# Sign reversal of orange-peel coupling for rigid perpendicular layers

Two ferromagnetic layers with matching ripples couple through their stray fields. For magnetisations held normal to the mean plane, this guide derives

$$E_P-E_{AP}=+\frac{\mu_0M_1M_2h^2k}{2}\,e^{-ks}\left(1-e^{-kt_1}\right)\left(1-e^{-kt_2}\right)$$

per projected area, to second order in the ripple amplitude $h$. The positive sign favours antiparallel alignment. Turning both magnetisations into the plane, along the ripple direction, reverses the sign. At each **Predict** prompt, stop and write down your answer before reading on.

## Step 1. Fix the model

The system is a Co/Pt multilayer, a Pt spacer and a second Co/Pt multilayer. The premises are:

- Each multilayer is a uniform block with a volume-averaged magnetisation of magnitude $M_1$ (lower block) or $M_2$ (upper block).
- The Pt spacer carries no magnetisation.
- The film is infinite in $x$ and $y$, and there is no applied field.
- All four block surfaces are conformal: $z=Z_j+h\sin kx$, with $k=2\pi/\Lambda$.
- The magnetisations are rigid and point along $\pm z$, the normal of the mean plane.
- The dipolar energy is the one energy counted.

The mean heights $Z_j$ are $-t_1$ and $0$ for the lower block, and $s$ and $s+t_2$ for the upper block. Thicknesses are therefore measured along $z$. We also require $s>2h$. Every point of the upper block then lies higher than every point of the lower block, whatever their lateral positions.

P means that both magnetisations point along $+z$. AP means that the upper one is reversed.

**Predict:** which parts of the dipolar energy survive in $E_P-E_{AP}$?

The self-energy of each block is quadratic in its own magnetisation, so it is unchanged by reversal and cancels. The mutual energy $E_{12}$ is linear in each magnetisation, so it changes sign. Hence

$$E_P-E_{AP}=2E_{12}^{P}.$$

## Step 2. Replace the blocks by surface charges

Write the field of the lower block as $\mathbf H_1=-\nabla\varphi_1$. Since $\nabla\cdot(\mathbf H_1+\mathbf M_1)=0$, the potential obeys $-\nabla^2\varphi_1=\rho_1$ with $\rho_1=-\nabla\cdot\mathbf M_1$.

The total dipolar energy is $-\tfrac{\mu_0}{2}\int(\mathbf M_1+\mathbf M_2)\cdot(\mathbf H_1+\mathbf H_2)\,dV$. Its two cross terms are equal by reciprocity, so the mutual energy is

$$E_{12}=-\mu_0\int\mathbf M_2\cdot\mathbf H_1\,dV=\mu_0\int\mathbf M_2\cdot\nabla\varphi_1\,dV=\mu_0\oint\varphi_1\,\mathbf M_2\cdot\mathbf n\,dA.$$

The last equality uses the divergence theorem and $\nabla\cdot\mathbf M_2=0$ inside the block.

**Predict:** a tilted surface element has a larger area than its projection. Does the charge per projected area depend on the slope?

On an upper surface the outward area element is

$$\mathbf n\,dA=(-hk\cos kx,\;0,\;1)\,dx\,dy.$$

For $\mathbf M=M\hat{\mathbf z}$ this gives $\mathbf M\cdot\mathbf n\,dA=M\,dx\,dy$. The larger area and the smaller normal component compensate, so the charge per projected area is $+M$ at every slope. On a lower surface the outward normal is reversed and the charge is $-M$.

Let $\epsilon=+1$ label an upper surface of a block and $\epsilon=-1$ a lower one. In the P state each surface then carries $\sigma=\epsilon M$ per projected area. The ripple changes the heights of the charges and leaves their projected density uniform.

## Step 3. Find the potential of a periodic source

Nothing depends on $y$, and everything has period $\Lambda$ in $x$. We need a kernel $K(x,z)$ satisfying

$$-\nabla^2K=\Big[1+2\sum_{n\ge1}\cos nkx\Big]\delta(z).$$

The bracket is $\Lambda$ times a periodic row of delta functions. The solution that is symmetric in $z$ and whose $x$-dependent part decays away from $z=0$ is, up to an additive constant,

$$K(x,z)=-\frac{|z|}{2}+\sum_{n\ge1}\frac{\cos(nkx)}{nk}\,e^{-nk|z|}.$$

To check it, note that each term with $n\ge1$ satisfies Laplace's equation away from $z=0$. Its slope in $z$ jumps by $-2\cos nkx$ at $z=0$, which supplies the required source. The slope of $-|z|/2$ jumps by $-1$, which supplies the uniform part. The additive constant cancels because each block has zero total charge. The symmetric choice gives a neutral block no mean field outside itself, as the absence of an applied field requires.

Take surface $a$ of the lower block and surface $b$ of the upper block, with mean separation $D=Z_b-Z_a$. Set $u=kx$ on surface $b$, $v=kx'$ on surface $a$, and $a_h=kh$. Superposing the sources on $a$ and averaging over $b$ gives the pair energy per projected area:

$$w_{ab}=\mu_0\sigma_a\sigma_b\left\langle K\!\left(\frac{u-v}{k},\;D+h(\sin u-\sin v)\right)\right\rangle.$$

The angle brackets denote the average over one period of $u$ and one of $v$, taken independently.

## Step 4. Average over the ripples

The height difference is at least $s-2h>0$. The absolute value in $K$ can therefore be dropped, and the series converges uniformly, so it may be averaged term by term.

**Predict:** what does the ripple do to the $-|z|/2$ term?

Since $\langle\sin u\rangle=\langle\sin v\rangle=0$, that term averages to $-D/2$, just as for flat surfaces. The ripple acts through the remaining terms, which need

$$J_n=\left\langle\cos n(u-v)\;e^{-na_h\sin u}\,e^{na_h\sin v}\right\rangle.$$

The generating function of the modified Bessel functions gives

$$\langle e^{inu}e^{b\sin u}\rangle=i^nI_n(b),\qquad\langle e^{-inv}e^{b\sin v}\rangle=(-i)^nI_n(b).$$

Use $b=-na_h$ in the first and $b=na_h$ in the second, with $I_n(-b)=(-1)^nI_n(b)$. The product is

$$J_n=i^n(-i)^n(-1)^nI_n(na_h)^2=(-1)^nI_n(nkh)^2.$$

It is real, so taking the real part of $e^{in(u-v)}$ changes nothing. Therefore

$$w_{ab}=\mu_0\sigma_a\sigma_b\left[-\frac D2+\sum_{n\ge1}\frac{(-1)^nI_n(nkh)^2}{nk}\,e^{-nkD}\right].$$

The $n=1$ term is negative for like charges and positive for opposite charges. This is the origin of the antiparallel preference.

## Step 5. Add the four surface pairs

In the P state the pairs are:

| Lower block | Upper block | $\sigma_a\sigma_b/(M_1M_2)$ | $D$ |
|---|---|---|---|
| upper surface | lower surface | $-1$ | $s$ |
| upper surface | upper surface | $+1$ | $s+t_2$ |
| lower surface | lower surface | $+1$ | $s+t_1$ |
| lower surface | upper surface | $-1$ | $s+t_1+t_2$ |

**Predict:** what remains of the terms $-D/2$?

Their signed sum is proportional to

$$-s+(s+t_2)+(s+t_1)-(s+t_1+t_2)=0.$$

Flat, infinite blocks therefore have no dipolar coupling. For the exponentials, the signed sum factorises:

$$-e^{-nks}+e^{-nk(s+t_2)}+e^{-nk(s+t_1)}-e^{-nk(s+t_1+t_2)}=-e^{-nks}(1-e^{-nkt_1})(1-e^{-nkt_2}).$$

Inserting this into $E_P-E_{AP}=2E_{12}^P$ gives

$$E_P-E_{AP}=2\mu_0M_1M_2\sum_{n\ge1}\frac{(-1)^{n+1}I_n(nkh)^2}{nk}\,e^{-nks}(1-e^{-nkt_1})(1-e^{-nkt_2}).$$

This series holds for any amplitude with $2h<s$ under the premises of Step 1.

## Step 6. Keep the second order in the amplitude

**Predict:** which values of $n$ contribute at order $h^2$?

For small argument, $I_n(nkh)$ starts at order $h^n$, so its square starts at order $h^{2n}$. The order $h^2$ comes from $n=1$, where

$$I_1(kh)^2=\frac{k^2h^2}{4}+O(h^4).$$

Adding orders term by term is justified. For complex $h$ with $|h|\le h_0<s/2$, the averaged terms are bounded by a constant times $e^{-nk(s-2h_0)}$. The series thus converges uniformly to an analytic function of $h$, and its power-series coefficients are the sums of the coefficients of its terms.

The prefactor becomes $2\mu_0M_1M_2\,(k^2h^2/4)/k=\mu_0M_1M_2h^2k/2$, and so

$$\boxed{E_P-E_{AP}=\frac{\mu_0M_1M_2h^2k}{2}\,e^{-ks}(1-e^{-kt_1})(1-e^{-kt_2})+O(h^4)}$$

Every factor of the leading term is positive. The parallel state has the higher energy, and the dipolar coupling favours antiparallel alignment.

## Step 7. Turn both magnetisations into the plane

Keep the same surfaces, but hold both magnetisations rigidly along $\pm x$. P now means that both point along $+x$.

**Predict:** where do the charges sit now?

The area element of Step 2 gives a charge per projected area of $-\epsilon Mhk\cos kx$. It vanishes at crests and troughs and is largest in magnitude on the steepest slopes.

The pair average acquires the factor $a_h^2\cos u\cos v$. The $-|z|/2$ term drops out, because $\langle\cos u\rangle=0$ and $\langle\cos u\sin u\rangle=0$. For the other terms, integrate by parts over a full period:

$$\langle e^{inu}\cos u\,e^{b\sin u}\rangle=\frac1b\left\langle e^{inu}\frac{d}{du}e^{b\sin u}\right\rangle=-\frac{in}{b}\langle e^{inu}e^{b\sin u}\rangle.$$

With $b=-na_h$ the factor is $i/a_h$. The average over $v$ has $e^{-inv}$ and $b=na_h$, and it also gives $i/a_h$. Together with the charge factor,

$$a_h^2\left(\frac{i}{a_h}\right)^2J_n=-J_n.$$

The products of the signs $\epsilon$ are those of the table in Step 5. Each term of the series thus changes sign and keeps its magnitude:

$$(E_P-E_{AP})_{x}=-(E_P-E_{AP})_{z}.$$

In-plane magnetisation along the ripple direction favours parallel alignment, and perpendicular magnetisation favours antiparallel alignment. The reversal holds at every order in $h$ for which the series was derived.

## Step 8. Put in numbers

Consider a model Co/Pt stack with these inputs:

- The lower block is 6 nm thick, the upper block 4 nm, and the Pt spacer 3 nm.
- The assumed averaged magnetisations are $M_1=$ 8 × 10⁵ A/m and $M_2=$ 6 × 10⁵ A/m.
- The assumed ripple has amplitude $h=$ 0.5 nm and period $\Lambda=$ 20 nm.

The condition $s>2h$ is met. The wavenumber is $k=$ 0.314 nm$^{-1}$, and the factors of the boxed result are:

| Factor | Value |
|---|---|
| $\mu_0M_1M_2h^2k/2$ | 2.37 × 10⁻⁵ J/m² |
| $e^{-ks}$ | 0.390 |
| $1-e^{-kt_1}$ | 0.848 |
| $1-e^{-kt_2}$ | 0.715 |

**Predict:** which state is lower in energy, and what sign must an equivalent field on the upper block have?

The product is

$$E_P-E_{AP}=+$$ 5.60 × 10⁻⁶ J/m².

The antiparallel state is lower. The first twelve terms of the full series of Step 5 give 5.59 × 10⁻⁶ J/m², which differs from the second-order value by 0.098 percent.

To express the coupling as a field, let a uniform flux density $B$ along the lower magnetisation act on the upper block. Its Zeeman energy per projected area is $\mp M_2t_2B$ for P and AP, so it contributes $-2M_2t_2B$ to $E_P-E_{AP}$. Equating this to the coupling gives

$$B=-\frac{E_P-E_{AP}}{2M_2t_2}=$$ −0.00117 T.

The negative sign means that the equivalent field on the upper block points against the magnetisation of the lower block. These values belong to the model stack with its assumed magnetisations and ripple.

The coupling is strongest at an intermediate ripple period and weakens towards both shorter and longer periods, with opposite signs for the two magnetisation directions. The curves show $E_P-E_{AP}$ from the truncated series of Step 5 and its sign-reversed counterpart of Step 7 against $\Lambda$, with the ripple amplitude held at 0.5 nm and the thicknesses and magnetisations at the values listed above. Perpendicular magnetisation favours antiparallel alignment over the whole range shown, and in-plane magnetisation along the ripple direction favours parallel alignment.

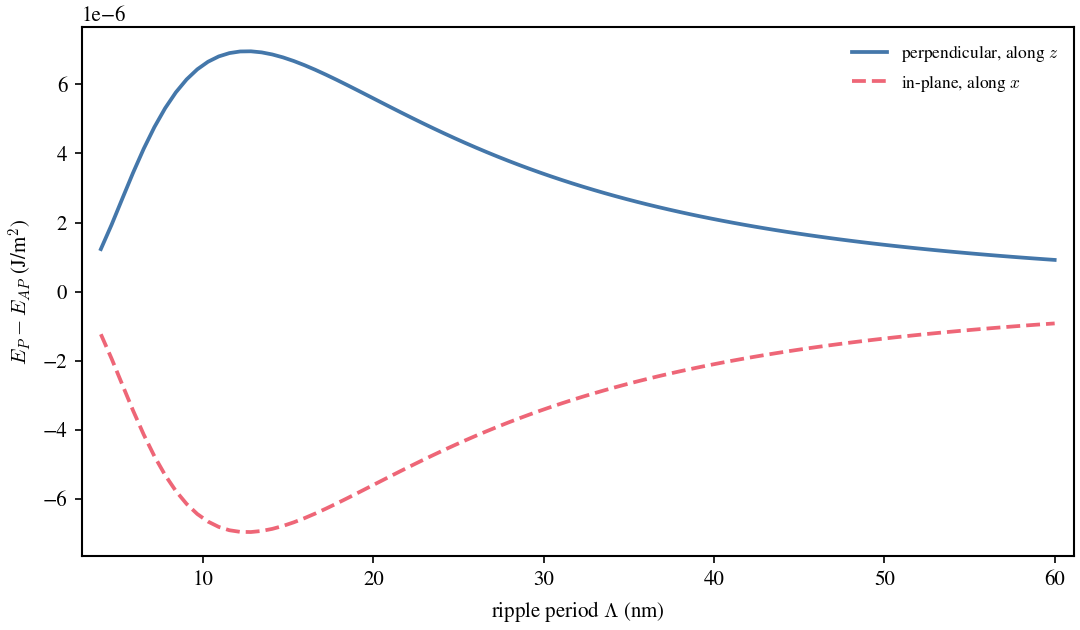

